SCREENING OF AN INSERTED DIPOLE BY INTERFACE STATES: LIMITS AND SCALING

1. Model and conventions

- Metal | gap of thickness d and permittivity ε | interface states | n-type GaAs. A neutral, fixed Cs-containing dipole layer lies inside the gap.
- D: states per area and energy, constant over the energies involved and filled in equilibrium with the metal. q > 0.
- φ = E_c − E_F at the interface; φ₀ is its value when the states are neutral. Φ_M: metal work function; χ: electron affinity.
- U: step in electron energy from metal to GaAs due to the dipole at zero interface-state charge. U < 0 lowers φ.
- Semiconductor space charge is neglected until section 5.

2. Derivation

State charge per area: Q = qD(φ − φ₀). The metal carries −Q, so Q adds the energy step −qQd/ε:

φ = Φ_M − χ + U − λ(φ − φ₀),  λ = q²Dd/ε.

Subtract the same equation at U = 0:

δφ = U − λ δφ  ⇒  δφ = S U,  S = 1/(1 + λ).

Dimensions: δφ, U, D, d and q²/ε contain energy and length, hence three groups: δφ/U, λ and Uεd/q². The equation is linear, so the third drops out: U has no crossover.

3. Regimes at fixed U

λ ≪ 1: S = 1 − λ + λ²/(1 + λ). The barrier follows the dipole; the leading loss is −λU.
λ ≫ 1: S = 1/λ − 1/λ² + 1/[λ²(1 + λ)]. The states screen the dipole.
Crossover λ = 1, S = 1/2:

D* = ε/(q²d),  d* = ε/(q²D),  ε* = q²Dd.

Parameter | weak screening | strong screening
D | U(1 − D/D*) | U(D*/D)(1 − D*/D)
d | U(1 − d/d*) | U(d*/d)(1 − d*/d)
ε | U(1 − ε*/ε) | U(ε/ε*)(1 − ε/ε*)

Local exponent: d ln S/d ln λ = −λ/(1 + λ), running from 0 to −1, with −1/2 at the crossover.

4. Fixed dipole moment instead of fixed U

Sheets ±σ a distance a apart, positive sheet on the metal side, give U = qσa/ε. Then

δφ = qσa/(ε + q²Dd).

Raising ε now reduces |δφ|, whereas at fixed U it increases |δφ|. If the sheets span the gap (a = d), δφ → σ/(qD) for d ≫ d*: the states compensate the whole sheet charge.

5. Space-charge correction

For depletion width W and GaAs permittivity ε_s, the depletion charge changes by ε_s δφ/(qW) for a small step. Adding this to qD δφ gives

S_W = 1/(1 + λ + η),  η = ε_s d/(εW).

Neglecting space charge requires η ≪ 1 + λ.

6. Numbers for the model Cs layer on GaAs

Assumed: d = 0.5 nm, ε/ε₀ = 4, D = 10¹⁴ eV⁻¹ cm⁻², U = −0.6 eV (positive side of the dipole facing GaAs).

λ = 2.26, S = 0.307, δφ = −0.184 eV.

Crossovers, each with the other parameters held:
D* = 4.42 × 10¹³ eV⁻¹ cm⁻²
d* = 0.221 nm
ε*/ε₀ = 9.05

The plot below shows S against D without space charge, at fixed d = 0.5 nm and ε/ε₀ = 4, together with the leading limits 1 and 1/λ. The limits cross at D*, where S itself is 1/2; away from the crossover S approaches the limit of each side from below.

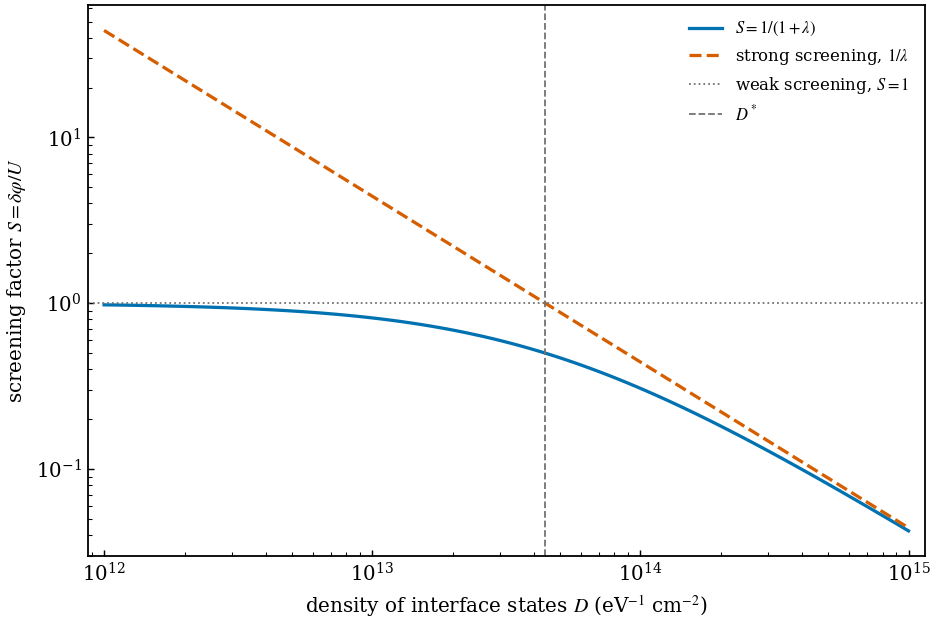

The model lies on the strong-screening side. Two further assumed densities:

D (eV⁻¹ cm⁻²) | S | two-term limit | δφ (eV)
10¹² | 0.9779 | 1 − λ = 0.9774 | −0.587
10¹⁵ | 0.04234 | 1/λ − 1/λ² = 0.04226 | −0.0254

Space charge: with ε_s/ε₀ = 12.87 (300 K, compiled value, Rakita 2019) and assumed W = 100 nm, η = 0.0161. At the first density, D = 10¹⁴ eV⁻¹ cm⁻², the small-step S falls by 0.49 %.